\section*{The mass-polarisation operator from the separation of the centre of mass}

\paragraph{What is assumed.}
The atom consists of a point nucleus of mass $M$ and charge $Ze$ and of $N$ electrons of mass $m$ and charge $-e$. The motion is non-relativistic, the forces are Coulomb forces, and there is no external field. Isotopes differ through $M$ alone. With laboratory positions $\mathbf R_0,\mathbf R_i$ and momenta $\mathbf P_0,\mathbf P_i$, where the index $0$ marks the nucleus,
\begin{equation}
H_{\rm lab}=\frac{\mathbf P_0^2}{2M}+\sum_i\frac{\mathbf P_i^2}{2m}+V,\qquad
V=\frac{e^2}{4\pi\varepsilon_0}\Bigl[-\sum_i\frac{Z}{|\mathbf R_i-\mathbf R_0|}+\sum_{i<j}\frac{1}{|\mathbf R_i-\mathbf R_j|}\Bigr].
\end{equation}

\paragraph{Why the new coordinates need no weight factor.}
With the total mass $M_t=M+Nm$, define the nucleus-centred positions and the centre of mass,
\begin{equation}
\mathbf r_i=\mathbf R_i-\mathbf R_0,\qquad
\mathbf R=\frac{M\mathbf R_0+m\sum_i\mathbf R_i}{M_t}=\mathbf R_0+\frac{m}{M_t}\sum_i\mathbf r_i .
\end{equation}
The change is made in two steps, first $\mathbf R_i\to\mathbf r_i$ and then $\mathbf R_0\to\mathbf R$. Each has a triangular matrix with unit diagonal, so the Jacobian is $1$. Exchanging two electrons exchanges their $\mathbf r_i$ and leaves $\mathbf R$ unchanged, so the antisymmetry requirement keeps its form.

\paragraph{What the new momenta mean.}
Let $\mathbf P=-i\hbar\,\partial/\partial\mathbf R$, $\mathbf p_i=-i\hbar\,\partial/\partial\mathbf r_i$ and $\mathbf\Pi=\sum_i\mathbf p_i$. An electron position $\mathbf R_i$ enters $\mathbf R$ and one relative coordinate, whereas $\mathbf R_0$ enters $\mathbf R$ and all of them. The chain rule therefore gives
\begin{equation}
\mathbf P_i=\frac{m}{M_t}\mathbf P+\mathbf p_i,\qquad
\mathbf P_0=\frac{M}{M_t}\mathbf P-\mathbf\Pi .
\label{eq:mom}
\end{equation}
Adding these shows that $\mathbf P$ is the total momentum. For $\mathbf P=0$, $\mathbf p_i$ is the laboratory momentum of electron $i$ and $-\mathbf\Pi$ is the recoil momentum of the nucleus.

\paragraph{Where the cross term comes from.}
All the momenta commute, so \eqref{eq:mom} can be squared as for ordinary vectors:
\begin{equation}
\begin{aligned}
\frac{\mathbf P_0^2}{2M}&=\frac{M\mathbf P^2}{2M_t^2}-\frac{\mathbf P\cdot\mathbf\Pi}{M_t}+\frac{\mathbf\Pi^2}{2M},\\
\sum_i\frac{\mathbf P_i^2}{2m}&=\frac{Nm\mathbf P^2}{2M_t^2}+\frac{\mathbf P\cdot\mathbf\Pi}{M_t}+\sum_i\frac{\mathbf p_i^2}{2m}.
\end{aligned}
\end{equation}
The mixed terms cancel in the sum, leaving $H_{\rm lab}=\mathbf P^2/2M_t+H$ with
\begin{equation}
H=\sum_i\frac{\mathbf p_i^2}{2m}+\frac{\mathbf\Pi^2}{2M}+V .
\label{eq:recoil}
\end{equation}
Since $\mathbf R_i-\mathbf R_j=\mathbf r_i-\mathbf r_j$, the potential does not contain $\mathbf R$. The centre of mass moves freely, and $H$ governs the internal motion. Now insert $\mathbf\Pi^2=\sum_i\mathbf p_i^2+2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j$:
\begin{equation}
\boxed{\,H=\sum_i\frac{\mathbf p_i^2}{2\mu}+\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j+V\,},\qquad
\frac1\mu=\frac1m+\frac1M .
\label{eq:H}
\end{equation}
The second term is the mass-polarisation operator. It and the reduced mass $\mu$ are the off-diagonal and diagonal parts of one quantity, the recoil energy of the nucleus.

\paragraph{Why a level rises with $1/M$.}
Put $\lambda=1/M$ and hold $m$ and the charges fixed. Consider a discrete eigenvalue $E$ of $H$ whose normalised eigenfunction $\psi$ depends smoothly on $\lambda$. Differentiating $E=\langle\psi|H|\psi\rangle$ gives $\langle\partial H/\partial\lambda\rangle$ plus terms that sum to $E\,d\langle\psi|\psi\rangle/d\lambda=0$. This is the Hellmann--Feynman theorem, and with \eqref{eq:recoil} it reads
\begin{equation}
\frac{dE}{d(1/M)}=\frac12\Bigl\langle\Bigl(\sum_i\mathbf p_i\Bigr)^2\Bigr\rangle
=\frac12\sum_{\gamma=x,y,z}\|\Pi_\gamma\psi\|^2\ \ge 0 .
\label{eq:HF}
\end{equation}
Equality would confine the momentum-space wave function to the set $\sum_i\mathbf p_i=0$, which has measure zero and cannot carry a normalised state. The inequality is thus strict: the level lies lower in the heavier isotope.

\paragraph{How the shift splits in two.}
From here on, lengths are in units of $a_\mu=(m/\mu)a_0$ and momenta in units of $\hbar/a_\mu$; the Bohr radius $a_0$ and the Hartree energy $E_h$ are defined with the mass $m$. Both $\hbar^2/(\mu a_\mu^2)$ and $e^2/(4\pi\varepsilon_0a_\mu)$ equal $(\mu/m)E_h$, so
\begin{equation}
H=\frac{\mu}{m}E_h\Bigl(h+\frac{\mu}{M}k\Bigr),\qquad
k=\sum_{i<j}\mathbf p_i\cdot\mathbf p_j=-\sum_{i<j}\nabla_i\cdot\nabla_j ,
\label{eq:scaled}
\end{equation}
where $h$ is the fixed-nucleus Hamiltonian in atomic units. Let $\epsilon$ be the eigenvalue of $h$ that the level reaches as $M\to\infty$, and $K=\langle k\rangle$ in the limiting state. First-order perturbation theory gives $\epsilon+(\mu/M)K$ for the bracket. With $\xi=m/M$ we have $\mu/m=1/(1+\xi)$ and $\mu/M=\xi/(1+\xi)$, hence
\begin{equation}
E/E_h=\epsilon-\xi\epsilon+\xi K+O(\xi^2).
\label{eq:first}
\end{equation}
The term $-\xi\epsilon$ is the normal mass shift and $\xi K$ the specific mass shift. Equation \eqref{eq:HF} makes their sum positive, $K>\epsilon$, which for $\epsilon<0$ leaves the sign of $K$ open.

\paragraph{Why a central-field determinant has no direct part.}
Take one Slater determinant of orthonormal spin-orbitals, each the product of a spatial orbital $\phi_\nu=R_\nu(r)Y_{l_\nu m_\nu}$ and a spin state of projection $\sigma_\nu$. Write $\mathbf p_{\nu\nu'}=\langle\phi_\nu|\mathbf p|\phi_{\nu'}\rangle$. Each term of $k$ acts on two electrons. Orthogonality of the other orbitals removes every relative permutation except the identity and the interchange of these two, which carries a minus sign:
\begin{equation}
K_{\rm det}=\sum_{\nu<\nu'}\bigl[\mathbf p_{\nu\nu}\cdot\mathbf p_{\nu'\nu'}-\delta_{\sigma_\nu\sigma_{\nu'}}\,\mathbf p_{\nu\nu'}\cdot\mathbf p_{\nu'\nu}\bigr].
\end{equation}
An orbital has parity $(-1)^l$ and $\mathbf p$ is odd, so $\mathbf p_{\nu\nu'}$ vanishes unless $l_\nu+l_{\nu'}$ is odd. In particular $\mathbf p_{\nu\nu}=0$, and the direct part disappears.

\paragraph{Which exchange terms survive.}
Because $\mathbf p$ is a vector operator, the Wigner--Eckart theorem requires $|l_\nu-l_{\nu'}|\le1$. Parity excludes a difference of zero, so the difference is $1$. Hermiticity gives $\mathbf p_{\nu'\nu}=\mathbf p_{\nu\nu'}^*$, and therefore
\begin{equation}
K_{\rm det}=-\sum_{\substack{\nu<\nu'\\ |l_\nu-l_{\nu'}|=1}}\delta_{\sigma_\nu\sigma_{\nu'}}\,|\mathbf p_{\nu\nu'}|^2\ \le0 .
\label{eq:det}
\end{equation}

\paragraph{Why two $s$ electrons need angular correlation.}
For a $1s^2$ determinant the sum \eqref{eq:det} is empty. More generally, for a real normalised two-electron function, integration by parts gives
\begin{equation}
\langle k\rangle=\int\nabla_1\psi\cdot\nabla_2\psi\;d^3r_1\,d^3r_2 .
\label{eq:grad}
\end{equation}
If $\psi$ depends on the radii $r_1,r_2$ alone, the integrand is a radial function times $\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$, whose angular average is zero. A non-zero $K$ for such a pair requires a dependence on the angle between the electrons.

\paragraph{What the electron affinity measures.}
For $Z=1$, define the affinity as $A=E_{\rm atom}-E_{\rm ion}$, the difference of the one-electron and two-electron ground-state energies. The atom has no cross term, so \eqref{eq:scaled} gives $E_{\rm atom}=-E_h/[2(1+\xi)]$. With $\epsilon$ and $K$ referring to the ion, and $A_0=-\tfrac12-\epsilon$, equation \eqref{eq:first} yields $A/E_h=A_0-\xi(A_0+K)+O(\xi^2)$. To first order, deuterium and hydrogen therefore differ by
\begin{equation}
A_{\rm D}-A_{\rm H}=(\xi_{\rm H}-\xi_{\rm D})(A_0+K)E_h .
\label{eq:shift}
\end{equation}

\paragraph{Illustration: a model of H$^-$ and D$^-$.}
Take a spin singlet with the spatial trial function
\begin{equation}
\psi=f_{ab}+f_{ba},\qquad f_{ab}=\exp(-ar_1-br_2+cr_{12}),
\end{equation}
where $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$. The exponents are assumed model parameters: $a=1.07$, $b=0.48$, $c=0.15$. The gradients are
\begin{equation}
\nabla_1f_{ab}=(-a\hat{\mathbf r}_1+c\hat{\mathbf r}_{12})f_{ab},\qquad
\nabla_2f_{ab}=(-b\hat{\mathbf r}_2-c\hat{\mathbf r}_{12})f_{ab}.
\label{eq:gradf}
\end{equation}

To integrate a product $f_{a'b'}f_{ab}$, set $r_1=y+w$, $r_2=x+w$, $r_{12}=x+y$. The triangle inequalities become $x,y,w\ge0$, and the volume element is $16\pi^2r_1r_2r_{12}\,dx\,dy\,dw$. The product becomes $\exp(-x/X-y/Y-w/W)$ with
\begin{equation}
X=\frac1{b+b'-2c},\qquad Y=\frac1{a+a'-2c},\qquad W=\frac1{a+a'+b+b'},
\end{equation}
all positive because $a,b>c>0$. By the law of cosines,
\begin{equation}
\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2=1-\frac{2xy}{r_1r_2},\quad
\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{12}=1-\frac{2xw}{r_1r_{12}},\quad
-\hat{\mathbf r}_2\cdot\hat{\mathbf r}_{12}=1-\frac{2yw}{r_2r_{12}}.
\end{equation}
Call the matrix elements of these three cosines $C_{12},C_1,C_2$, the overlap $S$, and the matrix element of $-1/r_1-1/r_2+1/r_{12}$ $U$. Each follows from $\int_0^\infty x^ne^{-x/X}dx=n!\,X^{n+1}$. Dropping the common factor $16\pi^2$ and writing $g=XYW$,
\begin{equation}
\begin{aligned}
S&=2g\,[(X+Y)(Y+W)(W+X)-g],\\
C_{12}&=S-4gXY(X+Y),\\
C_1&=S-4gXW(X+W),\\
C_2&=S-4gYW(Y+W),\\
U&=g\,(2W^2-2X^2-2Y^2-XY-YW-WX).
\end{aligned}
\end{equation}
Inserting \eqref{eq:gradf} into the kinetic form $\tfrac12\sum_i\nabla_if_{a'b'}\cdot\nabla_if_{ab}$ and into the cross form $\nabla_1f_{a'b'}\cdot\nabla_2f_{ab}$ of \eqref{eq:grad} gives, respectively,
\begin{equation}
\begin{aligned}
T&=\tfrac12\bigl[(aa'+bb'+2c^2)S-c(a+a')C_1-c(b+b')C_2\bigr],\\
Q&=a'b\,C_{12}+c\,(a'C_1+bC_2)-c^2S .
\end{aligned}
\end{equation}
By exchange symmetry, an expectation value in $\psi$ is the sum of the elements for $(a',b')=(a,b)$ and $(b,a)$, divided by the same sum of overlaps. The results are $\bar T=0.51615$, $\bar U=-1.03996$ and $\bar Q=0.04314$.

\paragraph{Letting the model adjust to the mass.}
Replacing $\mathbf r_i$ by $s\mathbf r_i$ in $\psi$ turns the expectation value of the bracket in \eqref{eq:scaled} into $s^2(\bar T+\mu\bar Q/M)+s\bar U$. Its minimum lies at $s=-\bar U/[2(\bar T+\mu\bar Q/M)]$, and multiplication by $(\mu/m)E_h$ gives
\begin{equation}
E_{\rm ion}=-\frac{\bar U^2E_h}{4\,[\bar T+\xi(\bar T+\bar Q)]}.
\label{eq:model}
\end{equation}
Expansion in $\xi$ reproduces the form \eqref{eq:first}, with
\begin{equation}
\epsilon=-\frac{\bar U^2}{4\bar T}=-0.52384,\qquad
K=\frac{\bar U^2\bar Q}{4\bar T^2}=0.04379,
\end{equation}
so that $A_0=0.02384$. This $K$ is positive, a sign that \eqref{eq:det} rules out for a single central-field determinant.

\paragraph{The numbers.}
The atomic masses $M+m$ are given as 1.007825 amu for H and 2.014102 amu for D. Equation \eqref{eq:model} then yields model affinities of 648.632 meV for a fixed nucleus, 648.130 meV for D and 647.630 meV for H. By the variational principle each is a lower bound on the corresponding affinity of the Hamiltonian \eqref{eq:H}, so both ions lie below their detachment thresholds.

The isotope shift of the model is $A_{\rm D}-A_{\rm H}=0.500$ meV. The first-order formula \eqref{eq:shift} gives 0.501 meV, made up of a normal part of 0.177 meV and a mass-polarisation part of 0.324 meV. In this model both parts raise the affinity of deuterium above that of hydrogen, and the larger is the mass-polarisation part, which vanishes for a $1s^2$ determinant.

The model affinity falls almost linearly with $\xi=m/M$, and 2.8 times as steeply as it would through the normal mass shift alone. The figure compares $A$ from \eqref{eq:model}, at fixed $a=1.07$, $b=0.48$ and $c=0.15$, with the line $A_0(1-\xi)E_h$; both start from the fixed-nucleus value at $\xi=0$. The gap between them is the mass-polarisation term, $\xi KE_h$ to first order, which grows from 0.32 meV at the mark for D to 0.65 meV at the mark for H.

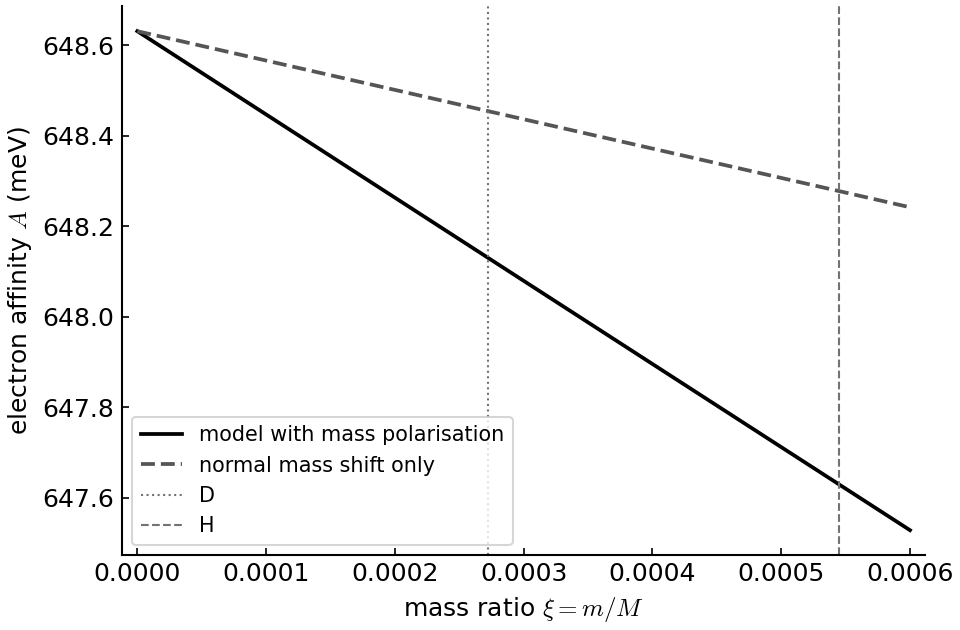

